\section{Lattice permittivity of model HfO$_2$: why formal charges fail}

The static permittivity of an oxide with polar phonons is the electronic part $\varepsilon_\infty$ plus a lattice part. The lattice part is governed by Born charges, which measure how the polarisation changes when an ion moves. This page first computes it with formal ionic charges, which gives a wrong answer, and then repairs the calculation for a monoclinic and a tetragonal model of HfO$_2$.

\subsection{Models and conventions}

SI units are used, $e$ is positive, and $k_0$ and $\varepsilon_\infty$ are relative permittivities. The lattice is harmonic and undamped, the cell shape is clamped, and the wavelength is long compared with the cell. Retardation is left out.

\textbf{Model m} stands for the monoclinic crystal, with the field along its unique axis. \textbf{Model t} stands for the tetragonal crystal, with the field along its fourfold axis. Symmetry makes each of these a principal axis of the permittivity tensor, so a scalar permittivity suffices. Each model repeats one formula unit of volume $\Omega$ and keeps displacements along the field axis. All permittivities and model frequencies below belong to these models.

The hafnium ion has mass $M=$ 178.49 amu and displacement $u_H$. The two oxygen ions have mass $m=$ 15.999 amu and displacements $u_1,u_2$. Springs $K_1$ and $K_2$ tie the oxygens to the hafnium. They are defined at zero macroscopic field, so that the elastic energy per cell is
\begin{equation}
U=\tfrac12K_1(u_1-u_H)^2+\tfrac12K_2(u_2-u_H)^2 .
\label{eq:U}
\end{equation}

The following parameters are assumed:
\begin{itemize}
\item model m: $\Omega=$ 35 \AA$^3$, $K_1=$ 110 N/m, $K_2=$ 80 N/m;
\item model t: $\Omega=$ 33 \AA$^3$, $K_1=K_2=K=$ 50 N/m;
\item both models: $\varepsilon_\infty=$ 5.
\end{itemize}

\subsection{Wrong attempt: formal charges in place of Born charges}

\textbf{This attempt is wrong, and so are its permittivities.} It assigns the formal charges $q_H=+4$ and $q_1=q_2=-2$, in units of $e$, and writes the lattice polarisation as
\begin{equation}
P_{\rm lat}=\frac{e}{\Omega}\left(q_Hu_H+q_1u_1+q_2u_2\right)
\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
It also takes the force on ion $i$ in a static field $E$ to be $q_ieE$. Balancing this against the springs gives $u_j-u_H=q_jeE/K_j$ for each oxygen. Since the formal charges add to zero, \eqref{eq:wrong} depends on these relative displacements alone, and the attempt concludes
\begin{equation}
k_0-\varepsilon_\infty=\frac{e^2}{\varepsilon_0\Omega}
\left(\frac{q_1^2}{K_1}+\frac{q_2^2}{K_2}\right)
\qquad\text{(wrong)} .
\label{eq:wrongk}
\end{equation}
The numbers that follow are $k_0=$ 12.2 for model m and $k_0=$ 19.1 for model t. Both are wrong.

\subsection{The symptom}

The longitudinal frequency exposes the error. In model t the two oxygens are equivalent, and the polar mode moves them together against the hafnium. Its transverse frequency follows from the spring and the masses:
\begin{equation}
\omega_{\rm TO}^2=K\left(\frac1m+\frac2M\right).
\label{eq:TOt}
\end{equation}
As a wavenumber, $\omega/(2\pi c)$, this is 250 cm$^{-1}$. For a single polar mode the Lyddane--Sachs--Teller relation, derived below, reads $k_0/\varepsilon_\infty=(\omega_{\rm LO}/\omega_{\rm TO})^2$. The wrong permittivity therefore predicts a longitudinal mode at 488 cm$^{-1}$.

Let the exercise supply a made-up reading of 638 cm$^{-1}$ for the longitudinal mode of model t. The same relation turns this reading into $k_0=$ 32.5, against the 19.1 of the attempt. The two cannot both hold.

Two other checks miss the slip:
\begin{itemize}
\item The formal charges add to zero, $4-2-2=0$, so a test of charge neutrality passes.
\item Equation \eqref{eq:TOt} contains no charge, so a correct transverse frequency says nothing about the charges used.
\end{itemize}

\subsection{The fault}

The fault enters at \eqref{eq:wrong} and is repeated in the force $q_ieE$. Equation \eqref{eq:wrong} lets each ion carry a fixed charge as it moves. The electrons, however, rearrange during the displacement, and their contribution belongs to the polarisation.

An isolated pair of ions shows the mechanism. Let the ions carry charges $\pm q(r)e$ at distance $r$, so that the dipole moment is $p=e\,q(r)\,r$. Then
\begin{equation}
\frac1e\frac{dp}{dr}=q(r)+r\frac{dq}{dr}.
\label{eq:pair}
\end{equation}
The second term comes from the charge that flows between the ions as the distance changes. A fixed charge drops this term. The magnitude of the derivative exceeds that of $q$ when $dq/dr$ has the sign of $q$.

The quantity needed in a crystal is the Born charge, defined at zero macroscopic field by
\begin{equation}
Z_i^*=\frac{\Omega}{e}\left.\frac{\partial P}{\partial u_i}\right|_{E=0}.
\label{eq:born}
\end{equation}
In general it is a tensor. Here it is the component with polarisation and displacement both along the field axis. A rigid translation of the neutral crystal leaves $P$ unchanged, hence $\sum_iZ_i^*=0$.

\subsection{Mended derivation}

\textbf{One charge for two roles.} To second order, the electric enthalpy per cell is
\begin{equation}
{\cal F}=U-eE\sum_iZ_i^*u_i-\tfrac12\varepsilon_0(\varepsilon_\infty-1)\Omega E^2 .
\label{eq:F}
\end{equation}
The polarisation is $P=-\Omega^{-1}\partial{\cal F}/\partial E$ and the force on ion $i$ is $-\partial{\cal F}/\partial u_i$. Thus
\begin{equation}
P=\varepsilon_0(\varepsilon_\infty-1)E+\frac e\Omega\sum_iZ_i^*u_i,
\qquad
f_i=-\frac{\partial U}{\partial u_i}+Z_i^*eE .
\label{eq:Pf}
\end{equation}
The Born charge sets both the dipole produced by a displacement and the force produced by a field. This is why it enters the permittivity squared.

\textbf{Static response.} Setting $f_1=f_2=0$ gives $u_j-u_H=Z_j^*eE/K_j$. The condition $f_H=0$ then holds because the Born charges add to zero. Inserting the displacements into $P$ and using $k_0=1+P/(\varepsilon_0E)$ yields
\begin{equation}
k_0-\varepsilon_\infty=\frac{e^2}{\varepsilon_0\Omega}
\left(\frac{Z_1^{*2}}{K_1}+\frac{Z_2^{*2}}{K_2}\right).
\label{eq:static}
\end{equation}
The masses have dropped out.

\textbf{Sum over modes.} Let mode $n$ have transverse frequency $\omega_n$ and displacement pattern $x_{ni}$. Define its mode charge and mode mass by
\begin{equation}
Z_n=\sum_iZ_i^*x_{ni},\qquad \mu_n=\sum_iM_ix_{ni}^2 ,
\label{eq:modecharge}
\end{equation}
where $M_i$ is the mass of ion $i$. Rescaling the pattern leaves $Z_n^2/\mu_n$ unchanged. Since the patterns are orthogonal with the masses as weights, each mode responds to a field at frequency $\omega$ as a separate oscillator:
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\frac{e^2}{\varepsilon_0\Omega}
\sum_n\frac{Z_n^2}{\mu_n(\omega_n^2-\omega^2)} .
\label{eq:eps}
\end{equation}
The uniform translation has $Z_n=0$ and is left out of the sum. At $\omega=0$,
\begin{equation}
k_0-\varepsilon_\infty=\sum_n\frac{(Z_ne)^2}{\varepsilon_0\Omega\,\mu_n\omega_n^2}.
\label{eq:sum}
\end{equation}
The charge in this formula is the mode charge of \eqref{eq:modecharge}, built from Born charges and the displacement pattern.

\textbf{Longitudinal modes.} In a longitudinal wave along the principal axis the displacement field vanishes while $E$ does not, so $\varepsilon(\omega_{\rm LO})=0$. With $N$ polar modes of distinct frequency, $\varepsilon(\omega)$ is a ratio of two polynomials of degree $N$ in $\omega^2$ and tends to $\varepsilon_\infty$ at high $\omega$ within this lattice formula. Factorising both gives
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty\prod_{n=1}^{N}
\frac{\omega_{{\rm LO},n}^2-\omega^2}{\omega_{{\rm TO},n}^2-\omega^2},
\qquad
\frac{k_0}{\varepsilon_\infty}=\prod_{n=1}^{N}
\frac{\omega_{{\rm LO},n}^2}{\omega_{{\rm TO},n}^2}.
\label{eq:LST}
\end{equation}
The second relation is the one used for the symptom, with $N=1$.

\subsection{Numbers for the two models}

The Born charges are assumed as well. In model m the oxygens carry $Z_1^*=-$3.0 and $Z_2^*=-$2.2, so the hafnium carries $+$5.20. In model t each oxygen carries $-$2.8 and the hafnium $+$5.60.

\textbf{Model t.} Equation \eqref{eq:static} gives a lattice part of 27.6 and $k_0=$ 32.6. The longitudinal mode then lies at 638 cm$^{-1}$, which agrees with the reading to within one per cent. In the reverse direction, the reading and \eqref{eq:static} return an oxygen charge of magnitude 2.80. The second optical mode, with the oxygens moving oppositely and the hafnium at rest, has $Z_n=Z_1^*-Z_2^*=0$ and contributes nothing.

The plot below shows the longitudinal and transverse wavenumbers of the polar mode in model t against the magnitude of the oxygen charge, with $K=$ 50 N/m, $\Omega=$ 33 \AA$^3$ and $\varepsilon_\infty=$ 5 held fixed and the hafnium charge balancing the two oxygens. The transverse line is flat and cannot tell one charge from another. The longitudinal curve rises with the charge and meets the reading at 2.80, while at the formal value of 2 it lies well below the reading.

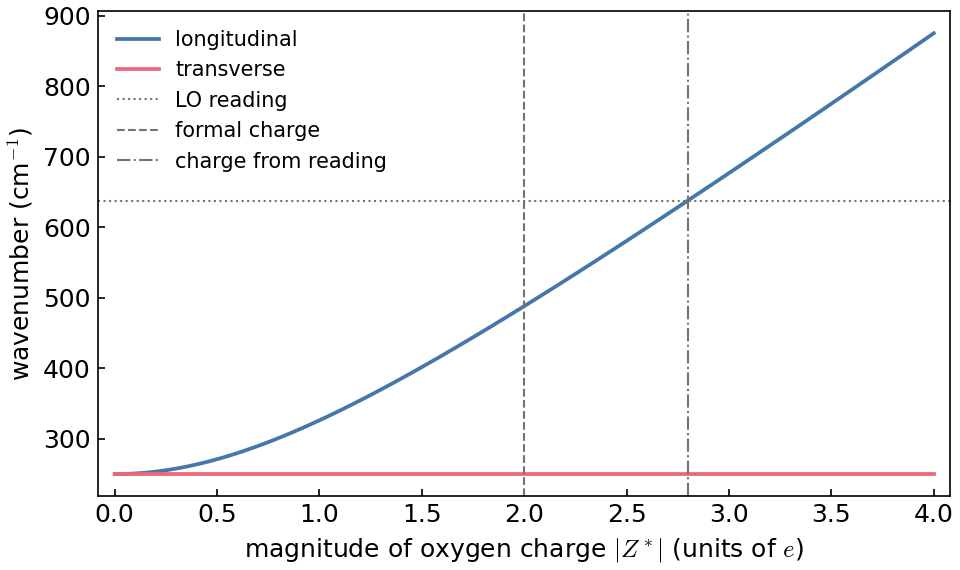

\textbf{Model m.} The two transverse frequencies are the roots of
\begin{equation}
\omega^4-(K_1+K_2)\left(\frac1m+\frac1M\right)\omega^2
+K_1K_2\left(\frac1{m^2}+\frac2{mM}\right)=0 .
\label{eq:TOm}
\end{equation}
With $x_H=1$, the equation of motion of each oxygen gives the pattern $x_j=K_j/(K_j-m\omega^2)$. The mode sum \eqref{eq:sum} then has these terms:

\begin{center}
\begin{tabular}{lcc}
\hline
Model m & lower mode & upper mode\\
\hline
TO wavenumber (cm$^{-1}$) & 301 & 360\\
LO wavenumber (cm$^{-1}$) & 309 & 640\\
Contribution to $k_0$ & 2.44 & 9.35\\
\hline
\end{tabular}
\end{center}

The contributions add to 11.8, the value that \eqref{eq:static} gives directly, and $k_0=$ 16.8. The lower mode contributes less than the upper one, although its frequency stands in the denominator. Its oxygens move in opposite directions, so their dipoles partly cancel and its mode charge is small for its mass. 

\subsection{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
 & model m & model t\\
\hline
$k_0$, formal charges (wrong) & 12.2 & 19.1\\
$k_0$, Born charges & 16.8 & 32.6\\
Lattice part too small by (\%) & 39.3 & 49.0\\
$k_0$ too small by (\%) & 27.6 & 41.5\\
\hline
\end{tabular}
\end{center}

In model t the wrong lattice part is the right one times $(2/Z^*)^2$, with $Z^*$ the Born charge of an oxygen. In model m the two oxygens have different factors, and the springs weight them. With the assumed parameters the ratio of the wrong lattice part to the right one is 0.607 in model m and 0.510 in model t, so no common correction factor repairs both.

The slip keeps the order of the two models but shrinks their separation. The difference in $k_0$ between model t and model m is 15.8 with Born charges and 6.90 with formal charges.

For a parallel-plate capacitor with the field axis normal to the plates, the thickness that gives a capacitance per area $C_A$ is $d=\varepsilon_0k_0/C_A$. For a required $C_A=$ 0.02 F/m$^2$, model t calls for 14.4 nm. The wrong permittivity calls for 8.44 nm. A film made to the wrong thickness would have 1.71 times the intended capacitance.

\subsection{What makes the permittivity high}

The ratio of the lattice parts, model t over model m, splits into three factors when the parameters are changed in this order:
\begin{enumerate}
\item replacing the springs of model m by those of model t: 1.94;
\item replacing the Born charges: 1.13;
\item replacing the volume: 1.06.
\end{enumerate}
Their product is 2.34. In these models the softer springs supply the largest factor.

A link to the gap needs a model of the electrons. Take a single electronic oscillator with transition energy $E_g$ and plasma energy $\hbar\omega_p$, without local-field corrections. Its static response gives
\begin{equation}
\varepsilon_\infty=1+\left(\frac{\hbar\omega_p}{E_g}\right)^2 .
\label{eq:gap}
\end{equation}
At fixed electron density and fixed $E_g$, $\varepsilon_\infty$ is fixed, and a higher $k_0$ has to come from the lattice sum \eqref{eq:sum}. At fixed volume and mode mass, a term of that sum grows with a larger mode charge or a lower transverse frequency, and the two gains multiply.

``Soft'' here refers to the restoring force. By \eqref{eq:static}, making the ions heavier at fixed springs lowers the frequencies but leaves $k_0$ unchanged.

\subsection{Checks before quoting a lattice permittivity}

\begin{enumerate}
\item Take the charges from the derivative \eqref{eq:born}, and confirm that they add to zero.
\item Form the mode charge with the displacement pattern, and use the same pattern for the mode mass.
\item Compare the mode sum \eqref{eq:sum} with the static response \eqref{eq:static}. This tests the mode algebra but not the charges, since both sides use the same ones.
\item Compare $k_0/\varepsilon_\infty$ with the product \eqref{eq:LST}, using longitudinal frequencies obtained independently of the charges. This comparison tests the charges.
\end{enumerate}